Principal axes of a monoclinic conductivity tensor: a wrong attempt and its repair

The first calculation below is wrong. It takes the cell edges a and c of a monoclinic crystal for principal axes of the thermal conductivity.

Premises

Let q be the heat flux density and g minus the temperature gradient. Fourier's law reads q_i = κ_ij g_j, with Cartesian components and summation over repeated indices. The crystal is homogeneous, non-magnetic and in zero magnetic field, so Onsager reciprocity makes κ symmetric. In a laterally infinite plate with isothermal faces, the steady g lies along the unit normal n. The ratio of normal flux to gradient is then

κ(n) = κ_ij n_i n_j.   (1)

The same expression defines the value along n of any second-rank tensor T.

Take b as the unique axis, x along a, y along b, and z completing a right-handed frame. With β the angle between a and c, the unit vectors along these edges are â = (1, 0, 0) and ĉ = (cos β, 0, sin β). A direction in the a–c plane is n = (cos ψ, 0, sin ψ).

A model crystal of class 2/m stands in for monoclinic β-Ga₂O₃. Its parameters are assumed, and all numerical results are the model's. The angle is β = 104°, and the values (1) along the edges are κ_a = 12, κ_b = 25 and κ_c = 16 W/(m K). Along the bisector of â and ĉ, at ψ = β/2, the assumed value is κ_d = 11 W/(m K). We seek the conductivity across a (001) plate, whose normal is z.

The wrong attempt

(W1) The twofold rotation about b commutes with κ. Hence b is a principal axis, and κ maps the a–c plane into itself.

(W2) The other two principal axes are the remaining cell edges: κâ = κ_a â and κĉ = κ_c ĉ. The value κ_d is not needed.

(W3) Since ẑ = (ĉ − â cos β)/sin β, it follows that κẑ = (κ_c − κ_a) cot β â + κ_c ẑ. Thus

κ_xx = κ_a,  κ_zz = κ_c,  κ_xz = (κ_c − κ_a) cot β,  κ_zx = 0.

(W4) Equation (1) then gives

κ_W(ψ) = κ_a cos²ψ + κ_c sin²ψ + (κ_c − κ_a) cot β sin ψ cos ψ.

The wrong answer for the (001) plate is κ_W(π/2) = κ_c = 16 W/(m K).

The symptom

The function κ_W returns κ_a at ψ = 0 and κ_c at ψ = β, so checking it against its inputs reveals nothing. The matrix, however, is not symmetric: κ_xz = −0.997 W/(m K), while κ_zx = 0. Indeed, (W2) gives ĉ·κâ = κ_a cos β and â·κĉ = κ_c cos β, and reciprocity requires

(κ_c − κ_a) cos β = 0.

Principal axes with different principal values must be perpendicular, and a and c are not.

The unused datum exposes the fault too. The attempt predicts κ_W(β/2) = (κ_a + κ_c)/2 = 14 W/(m K), against κ_d = 11 W/(m K). Symmetrising the matrix cannot remove this conflict, because an antisymmetric part contributes nothing to (1).

The faulty line

Line (W1) is correct, and (W3) and (W4) follow from (W2). The fault is (W2). The twofold rotation reverses every vector in the a–c plane and so singles out no direction in it. The edges are a choice of cell: a and a + c generate the same translations as a and c. Taking a and z as principal axes would restore a symmetric matrix, but would impose κ_xz = 0, which the point group does not require.

The mended derivation

By Neumann's principle, a symmetric polar property tensor obeys T = RTRᵀ for every operation R of the point group. Since R and −R act alike, each improper operation may be replaced by the rotation −R; a mirror then counts as a twofold axis along its normal.

Under a rotation by α about Cartesian axis 3, the six components combine as follows:

T₃₃ and T₁₁ + T₂₂ are unchanged,
T₁₃ + iT₂₃ is multiplied by exp(iα),
T₁₁ − T₂₂ + 2iT₁₂ is multiplied by exp(2iα).

A combination whose factor differs from 1 must vanish. This settles each system.

Triclinic: there is no constraint, and 6 components are independent.

Monoclinic: α = π removes T₁₃ and T₂₃ but leaves T₁₂, so 4 remain.

Orthorhombic: a second, perpendicular twofold axis removes T₁₂ as well, leaving 3.

Trigonal, tetragonal and hexagonal: α = 2π/3, π/2 or π/3 removes both complex combinations. The result, diag(T⊥, T⊥, T∥), has 2 components and is unchanged by the other operations, which preserve or reverse axis 3. For n at an angle θ to that axis,

T(n) = T⊥ sin²θ + T∥ cos²θ.

Cubic: three perpendicular twofold axes make T diagonal, and a threefold axis permutes the diagonal entries, leaving 1.

With the monoclinic axis along y, the four components are κ_xx, κ_yy = κ_b, κ_zz and κ_xz = κ_zx. In the a–c plane,

κ(ψ) = κ_xx cos²ψ + κ_zz sin²ψ + 2κ_xz sin ψ cos ψ.   (2)

Three values in this plane are therefore needed. Put p = â·κĉ = ĉ·κâ. The unit bisector is (â + ĉ)/[2 cos(β/2)], so

κ_d = (κ_a + κ_c + 2p)/[2(1 + cos β)].

Using ẑ = (ĉ − â cos β)/sin β gives

κ_xz = (p − κ_a cos β)/sin β,
κ_zz = (κ_c − 2p cos β + κ_a cos²β)/sin²β.

Eliminate p and write Δ = κ_d − (κ_a + κ_c)/2. Then

κ_xx = κ_a,
κ_xz = Δ cot(β/2) + ½(κ_c − κ_a) cot β,
κ_zz = κ_c − 2Δ cos β/(1 − cos β).   (3)

The principal values in the plane are the extremes of (2),

κ± = ½(κ_xx + κ_zz) ± √[¼(κ_zz − κ_xx)² + κ_xz²].

For κ_zz > κ_xx, as in the model, the axis of κ₋ lies at

ψ₋ = ½ arctan[2κ_xz/(κ_xx − κ_zz)],   (4)

and that of κ₊ at ψ₋ + π/2. The orientation is set by the values of the components.

The size of the error

The model has Δ = −3 W/(m K) and κ_xz = −2.84 W/(m K). Conductivities in the table are in W/(m K).

Quantity | Wrong | Mended
Across the (001) plate | 16.0 | 14.8
Smaller principal value in the plane | 12.0 | 10.2
Larger principal value in the plane | 16.0 | 16.6
Axis of the smaller value | 0° | 31.8°
Axis of the larger value | 104° | 121.8°
q_z/q_x for g along a | 0 | −0.237
q_x/q_z for g along z | −0.0623 | −0.192

The attempt overestimates the (001) conductivity by 7.9%. For an assumed thickness L = 0.5 mm and normal flux q_z = 10⁶ W/m², the temperature drop q_z L/κ_zz is 33.7 K, where the attempt gives 31.2 K.

For a general direction in the plane, (2), (3) and (W4) give

κ_W(ψ) − κ(ψ) = −Δ sin ψ sin(β − ψ)/sin²(β/2).

The error vanishes along a and c. Its extremes are −Δ along the bisector and Δ cot²(β/2) perpendicular to it. In the model these are an overestimate by 3 W/(m K), or 27%, and an underestimate by 1.83 W/(m K).

Compared with the mended κ(ψ), the wrong κ_W(ψ) lies too high between a and c and too low from c to −a, as the plot shows for the model with β = 104°. Both curves pass through κ_a and κ_c, but only the mended one also meets κ_d on the bisector. Its minimum at 31.8° and maximum at 121.8° mark the principal axes, neither of which lies along a cell edge.

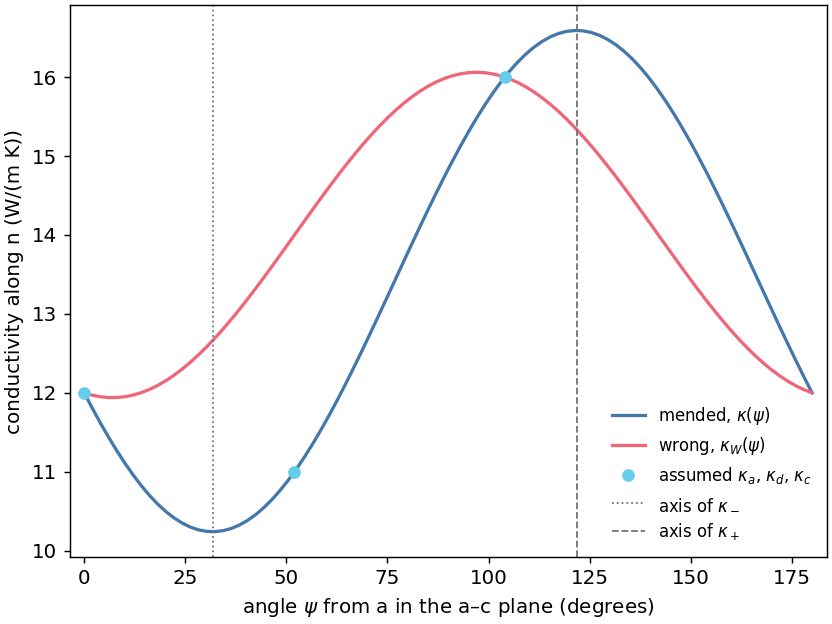

Freezing the axes in frequency

The static angle (4) need not hold for a gradient varying as exp(−iωt). Let the flux be the sum of two parts obeying τ_s dq_s/dt + q_s = K_s g, with s = 1, 2 not summed and each K_s real, symmetric and of monoclinic form. The in-phase conductivity is

Re κ(ω) = w₁K₁ + w₂K₂,  w_s = 1/(1 + ω²τ_s²).

The commutator of its values at two frequencies ω and ω′ is (w₁w₂′ − w₂w₁′)[K₁, K₂], and the prefactor equals w₁w₂w₁′w₂′(τ₁² − τ₂²)(ω′² − ω²). For unequal relaxation times, common principal axes therefore exist if and only if K₁ and K₂ commute, which monoclinic symmetry does not demand.

Assume that K₂ is diagonal, with xx and zz entries 6 and 10 W/(m K), that K₁ + K₂ is the static tensor (3), and that τ₁/τ₂ = 10. At ωτ₁ = 3, equation (4) applied to Re κ gives ψ₋ = 4.5°. Axes frozen at their static orientation are then off by 27.2°.